\section{Planck's radiation law: a wrong count of the modes and its repair}

The first derivation in this section is \textbf{wrong}. It omits the two polarisations of light from the density of modes, and it arrives at a spectrum and a Stefan--Boltzmann constant that are half the correct ones. Quantities that carry this error bear the subscript $\mathrm{w}$.

Both the wrong and the mended derivation start from the same premises. The radiation fills an empty cube of side $L$ and volume $V=L^3$, with periodic boundary conditions, and is in thermal equilibrium at temperature $T$. We take the limit of large $L$, in which sums over wave vectors become integrals and the radiation is isotropic. Each mode of frequency $\nu$ is an independent harmonic oscillator whose energies, measured from its ground state, are
\begin{equation}
E_n=nh\nu,\qquad n=0,1,2,\dots
\label{eq:levels}
\end{equation}
We use SI units, write $\omega=2\pi\nu$, and denote Boltzmann's constant by $k_B$ and the wave vector by $\mathbf{k}$. The spectral energy density $\rho(\nu)$ is defined so that $\rho(\nu)\,d\nu$ is the energy per unit volume between $\nu$ and $\nu+d\nu$, with $\nu>0$.

\subsection{The wrong attempt}

\paragraph{Mean energy of a mode.}
Put $x=h\nu/k_BT$. In the canonical ensemble the level $E_n$ has the weight $e^{-nx}$, and the partition function is a geometric series,
\begin{equation}
Z=\sum_{n=0}^{\infty}e^{-nx}=\frac{1}{1-e^{-x}}.
\end{equation}
The mean quantum number is $-d\ln Z/dx$, so the mean energy is
\begin{equation}
\bar E(\nu)=-h\nu\,\frac{d\ln Z}{dx}=\frac{h\nu}{e^{h\nu/k_BT}-1}.
\label{eq:mean}
\end{equation}
It tends to $k_BT$ as $x\to0$.

\paragraph{Number of wave vectors.}
Periodicity requires each component of $\mathbf{k}$ to be an integer multiple of $2\pi/L$. Each allowed wave vector therefore occupies a volume $(2\pi/L)^3$ of $\mathbf{k}$ space. With $k=2\pi\nu/c$, the number of wave vectors in a spherical shell is
\begin{equation}
dN_{\mathbf{k}}=\left(\frac{L}{2\pi}\right)^{3}4\pi k^2\,dk=V\,\frac{4\pi\nu^2}{c^3}\,d\nu .
\label{eq:shell}
\end{equation}

\paragraph{Density of modes.}
The attempt now assigns one oscillator to each wave vector, and takes the number of modes per unit volume and unit frequency to be
\begin{equation}
g_{\mathrm{w}}(\nu)=\frac{1}{V}\frac{dN_{\mathbf{k}}}{d\nu}=\frac{4\pi\nu^2}{c^3}
\qquad\text{(wrong)}.
\label{eq:gw}
\end{equation}
Multiplication by the mean energy gives the spectrum
\begin{equation}
\rho_{\mathrm{w}}(\nu)=\frac{4\pi h\nu^3}{c^3}\,\frac{1}{e^{h\nu/k_BT}-1}
\qquad\text{(wrong)}.
\label{eq:rhow}
\end{equation}

\paragraph{Total energy and emitted flux.}
The integral over frequency follows from expanding $1/(e^x-1)$ in powers of $e^{-x}$. All terms are positive and may be integrated one by one:
\begin{equation}
\int_0^\infty\frac{x^3\,dx}{e^x-1}
=\sum_{n=1}^\infty\int_0^\infty x^3e^{-nx}\,dx
=\sum_{n=1}^\infty\frac{6}{n^4}=\frac{\pi^4}{15}.
\label{eq:bose}
\end{equation}
The energy density of the attempt is thus $u_{\mathrm{w}}=4\pi^5(k_BT)^4/(15h^3c^3)$. In isotropic radiation of energy density $u$, the fraction $d\Omega/4\pi$ travels within the solid angle $d\Omega$. The power that crosses unit area from one side, with $\theta$ measured from the normal, is
\begin{equation}
M=\frac{cu}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac{cu}{4}.
\label{eq:flux}
\end{equation}
A black surface absorbs this flux and, in equilibrium, emits the same amount. The attempt ends with
\begin{equation}
M_{\mathrm{w}}=\sigma_{\mathrm{w}}T^4,\qquad
\sigma_{\mathrm{w}}=\frac{\pi^5k_B^4}{15h^3c^2}
\qquad\text{(wrong)}.
\label{eq:sigmaw}
\end{equation}

\subsection{The symptom: an oscillator that violates equipartition}

A constant factor in $\rho$ changes neither its dimensions, nor the power $T^4$, nor the position of its maximum. To expose such a factor we need a test of the absolute size of $\rho$ that involves no counting of modes. A charged oscillator immersed in the radiation supplies one.

Let a particle of mass $m$ and charge $q$ be bound harmonically along the $z$ axis, with displacement $\xi$ and angular frequency $\omega_0=2\pi\nu_0$. Assume that its motion is classical and nonrelativistic, that its amplitude is small compared with the wavelength, and that it is weakly damped by its own radiation. Its mean energy is $U=m\omega_0^2\langle\xi^2\rangle$. By Larmor's formula it radiates the mean power
\begin{equation}
\frac{q^2\omega_0^4\langle\xi^2\rangle}{6\pi\varepsilon_0c^3}=\gamma U,
\qquad
\gamma=\frac{q^2\omega_0^2}{6\pi\varepsilon_0mc^3},
\label{eq:gamma}
\end{equation}
which defines the damping rate $\gamma$. For $\gamma\ll\omega_0$ the equation of motion in the electric field $\boldsymbol{\mathcal{E}}$ of the radiation is
\begin{equation}
\ddot\xi+\gamma\dot\xi+\omega_0^2\xi=\frac{q}{m}\,\mathcal{E}_z(t).
\end{equation}

The electric and magnetic energies of the radiation are equal, so $u=\varepsilon_0\langle\boldsymbol{\mathcal{E}}^2\rangle$. Isotropy gives $\langle\mathcal{E}_z^2\rangle=u/3\varepsilon_0$, and the interval $d\nu$ contributes $\rho(\nu)\,d\nu/3\varepsilon_0$ to this mean square. In a stationary field different frequencies are uncorrelated, and their contributions to the mean square displacement add:
\begin{equation}
\langle\xi^2\rangle=\frac{q^2}{3\varepsilon_0m^2}\int_0^\infty
\frac{\rho(\nu)\,d\nu}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}.
\end{equation}
In the limit of weak damping the resonance is narrow and $\rho(\nu)$ may be replaced by $\rho(\nu_0)$. With $d\nu=d\omega/2\pi$ and
\begin{equation}
\int_0^\infty\frac{d\omega}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}=\frac{\pi}{2\gamma\omega_0^2},
\end{equation}
the steady energy of the oscillator becomes
\begin{equation}
U=\frac{q^2\rho(\nu_0)}{12\varepsilon_0m\gamma}=\frac{c^3}{8\pi\nu_0^2}\,\rho(\nu_0).
\label{eq:balance}
\end{equation}
The charge and the mass have cancelled through Eq.~\eqref{eq:gamma}.

Now take $h\nu_0/k_BT\to0$, so that the classical treatment applies. The oscillator has two quadratic terms in its energy, and in equilibrium at temperature $T$ the equipartition theorem requires $U=k_BT$. Inserting the spectrum \eqref{eq:rhow} into Eq.~\eqref{eq:balance} gives instead
\begin{equation}
U_{\mathrm{w}}=\tfrac12\,\bar E(\nu_0)\longrightarrow\tfrac12\,k_BT .
\label{eq:symptom}
\end{equation}
This is the symptom. Radiation that was supposed to have the temperature $T$ brings a classical oscillator to the temperature $T/2$. The spectrum $\rho_{\mathrm{w}}$ therefore cannot describe equilibrium at $T$.

\subsection{The faulty line}

The mean energy \eqref{eq:mean} has the classical limit that equipartition demands, and Eq.~\eqref{eq:shell} counts wave vectors correctly. The fault lies in Eq.~\eqref{eq:gw}, which identifies a wave vector with a mode. If each wave vector carries $s$ oscillators, Eq.~\eqref{eq:balance} gives $U=(s/2)\,k_BT$ in the classical limit, and equilibrium requires $s=2$.

Maxwell's equations give the same value. For a plane wave
\begin{equation}
\boldsymbol{\mathcal{E}}=\operatorname{Re}\left[\mathbf{a}\,e^{i(\mathbf{k}\cdot\mathbf{r}-\omega t)}\right]
\end{equation}
in vacuum, the two curl equations combine to
\begin{equation}
k^2\mathbf{a}-\mathbf{k}\,(\mathbf{k}\cdot\mathbf{a})=\frac{\omega^2}{c^2}\,\mathbf{a}.
\end{equation}
The matrix acting on $\mathbf{a}$ on the left has the eigenvalues $0$, $k^2$ and $k^2$. The first belongs to $\mathbf{a}$ parallel to $\mathbf{k}$, which Gauss's law $\mathbf{k}\cdot\mathbf{a}=0$ excludes. The other two belong to the plane perpendicular to $\mathbf{k}$, and both give $\omega=ck$.

Choose real orthonormal vectors $\mathbf{e}_1$ and $\mathbf{e}_2$ in that plane and write $\mathbf{a}=a_1\mathbf{e}_1+a_2\mathbf{e}_2$. Define real variables $Q_j$ and $P_j$ by
\begin{equation}
\omega Q_j+iP_j=\sqrt{\varepsilon_0V}\,a_je^{-i\omega t},\qquad j=1,2 .
\end{equation}
They obey $\dot Q_j=P_j$ and $\dot P_j=-\omega^2Q_j$. The electric and magnetic energy of the wave in the cube is
\begin{equation}
H_{\mathbf{k}}=\frac{\varepsilon_0V}{2}\left(|a_1|^2+|a_2|^2\right)
=\sum_{j=1}^{2}\frac12\left(P_j^2+\omega^2Q_j^2\right).
\label{eq:two}
\end{equation}
There is no cross term, because $\mathbf{e}_1\cdot\mathbf{e}_2=0$. Each wave vector thus carries two independent oscillators, one for each polarisation. This factor is distinct from the pair of directions $\mathbf{k}$ and $-\mathbf{k}$, both of which the full shell in Eq.~\eqref{eq:shell} already contains.

\subsection{The mended derivation}

Each of the two oscillators in Eq.~\eqref{eq:two} has the levels \eqref{eq:levels}. Their joint partition function is $Z^2$, and their mean energy is $2\bar E$. The line that replaces Eq.~\eqref{eq:gw} is
\begin{equation}
g(\nu)=\frac{2}{V}\frac{dN_{\mathbf{k}}}{d\nu}=\frac{8\pi\nu^2}{c^3},
\end{equation}
and the product $g\bar E$ is Planck's radiation law,
\begin{equation}
\boxed{\;\rho(\nu)=\frac{8\pi h\nu^3}{c^3}\,\frac{1}{e^{h\nu/k_BT}-1}\;}
\label{eq:planck}
\end{equation}
Equation~\eqref{eq:balance} now gives $U=\bar E(\nu_0)\to k_BT$, and the contradiction has disappeared. Equations~\eqref{eq:bose} and \eqref{eq:flux} do not depend on the mode count, so they yield
\begin{equation}
u=\frac{8\pi^5(k_BT)^4}{15h^3c^3},\qquad
M=\sigma T^4,\qquad
\sigma=\frac{2\pi^5k_B^4}{15h^3c^2}.
\label{eq:sigma}
\end{equation}

The energy density per unit wavelength follows from $\lambda=c/\nu$ and $|d\nu/d\lambda|=c/\lambda^2$:
\begin{equation}
\rho_\lambda(\lambda)=\frac{8\pi hc}{\lambda^5}\,\frac{1}{e^{hc/\lambda k_BT}-1}.
\label{eq:rholambda}
\end{equation}
At fixed $T$, both spectra are proportional to $x^p/(e^x-1)$, with $p=3$ for $\rho$ and $p=5$ for $\rho_\lambda$. Setting the logarithmic derivative to zero gives
\begin{equation}
p\left(1-e^{-x}\right)-x=0 .
\end{equation}
The left side vanishes at $x=0$, starts with the positive slope $p-1$, is concave, and tends to $-\infty$. It therefore has one positive root. That root is a maximum of the spectrum, which is positive and vanishes at both ends of the range. Numerical solution gives
\begin{equation}
h\nu_{\max}=2.821\,k_BT,\qquad
\frac{hc}{\lambda_{\max}}=4.965\,k_BT .
\label{eq:peaks}
\end{equation}
The two maxima correspond to different photon energies because the factor $c/\lambda^2$ varies across the spectrum. A constant prefactor drops out of the logarithmic derivative, so the wrong spectrum has these same maxima.

\subsection{Size of the error for a wafer in rapid thermal annealing}

Consider a silicon wafer of diameter $D=300$~mm held at $T=1300$~K by heating lamps. We model it as an isothermal, opaque, diffuse grey disc with an assumed emissivity $\eta=0.7$, independent of wavelength and temperature. By Kirchhoff's law its absorptivity is also $\eta$. In the model the wafer loses heat by radiation from its two faces, of total area $A=\pi D^2/2=0.141$~m$^2$, into black surroundings at an assumed temperature $T_0=300$~K, and has no other heat loss. The powers and temperature errors found below are those of this model.

In the steady state the lamp power absorbed by the wafer equals the net radiated power,
\begin{equation}
P=\eta A\sigma\left(T^4-T_0^4\right).
\label{eq:power}
\end{equation}
The wrong attempt predicts the same expression with $\sigma_{\mathrm{w}}=\sigma/2$. The two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended derivation\\
\hline
Stefan--Boltzmann constant (W\,m$^{-2}$\,K$^{-4}$) & $2.84 \times 10^{-8}$ & $5.67 \times 10^{-8}$\\
Black-body flux at $T$ (W\,cm$^{-2}$) & $8.10$ & $16.2$\\
Absorbed lamp power needed (kW) & $7.99$ & $16.0$\\
Classical oscillator energy (meV) & $56.0$ & $112$\\
$\nu_{\max}$ (THz) & $76.4$ & $76.4$\\
$\lambda_{\max}$ (nm) & $2229$ & $2229$\\
\hline
\end{tabular}
\end{center}

\paragraph{Lamp power set from the wrong law.}
Suppose that the wafer is supplied with the absorbed power $P_{\mathrm{w}}=P/2$ that the wrong attempt prescribes. It radiates according to Eq.~\eqref{eq:power} and settles at a temperature $T_1$ given by $T_1^4-T_0^4=\tfrac12(T^4-T_0^4)$, that is,
\begin{equation}
T_1=\left(\frac{T^4+T_0^4}{2}\right)^{1/4}=1094\ \mathrm{K}.
\end{equation}
The wafer falls short of the intended temperature by $206$~K. The emissivity and the area cancel from this result.

\paragraph{Temperature read with the wrong law.}
Isotropic radiation has the spectral radiance $c\rho_\lambda/4\pi$, so the grey wafer emits the radiance
\begin{equation}
B_\lambda=\eta\,\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{hc/\lambda k_BT}-1}.
\end{equation}
Suppose that a pyrometer measures this emitted radiance in absolute units, free of reflected light, at an assumed wavelength $\lambda=950$~nm, and that $\eta$ is known. At the true temperature $x=hc/\lambda k_BT=11.65$. If the reading is converted with the wrong law, whose prefactor is half as large, the inferred temperature $T_2$ satisfies
\begin{equation}
\frac12\,\frac{1}{e^{x_2}-1}=\frac{1}{e^{x}-1},\qquad x_2=\frac{hc}{\lambda k_BT_2}.
\end{equation}
Hence $e^{x_2}=(e^x+1)/2$, and
\begin{equation}
T_2=\frac{x\,T}{\ln\left[(e^x+1)/2\right]}=1382\ \mathrm{K}.
\end{equation}
The inferred temperature is too high by $82$~K. The two errors have opposite signs for one reason: the wrong law underestimates the emission at a given temperature, so it asks for too little lamp power and assigns too high a temperature to a given radiance.

The step from the measured radiance to $T_2$ is shown in the figure, which plots $B_\lambda$ for $\eta=0.7$ from Planck's law at $T=1300$~K and from the wrong law at both $T$ and $T_2$. At the true temperature the wrong curve lies a factor of 2 below the correct one at every wavelength, and both peak at $\lambda_{\max}=2229$~nm. Raising its temperature to $T_2=1382$~K makes the wrong law match the true radiance at the pyrometer wavelength of 950~nm, but it then lies too high at shorter wavelengths and too low at longer ones.

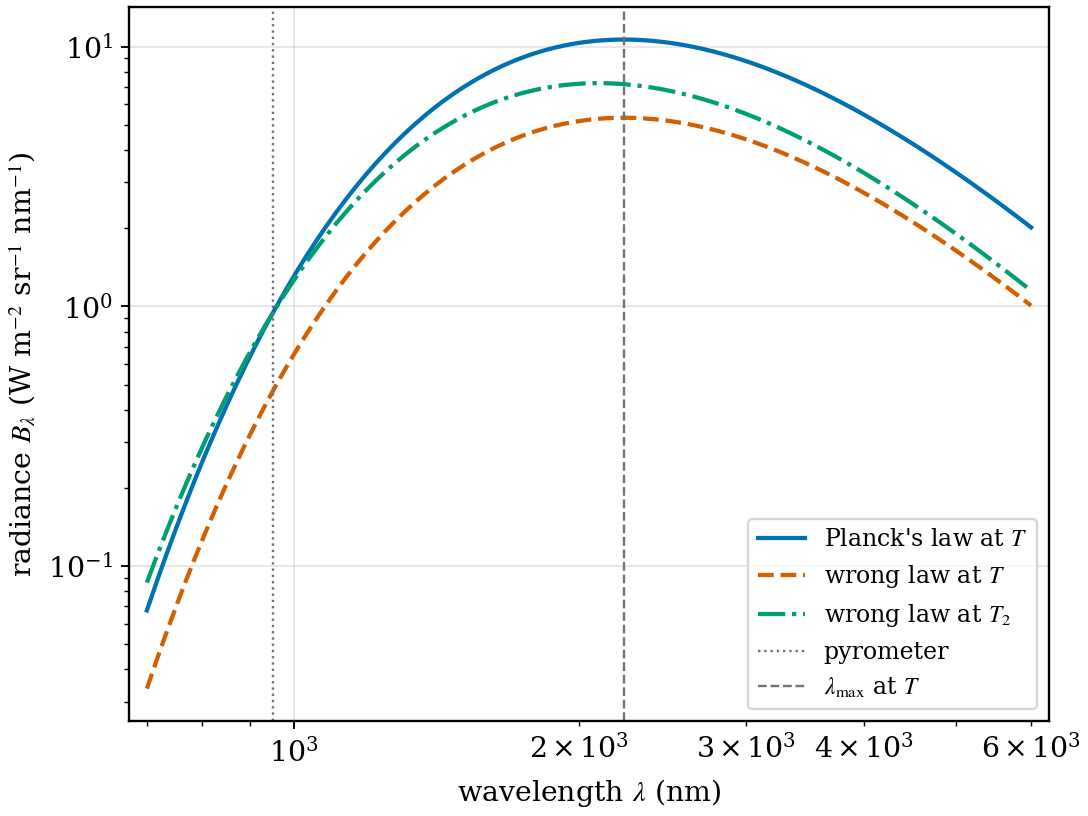

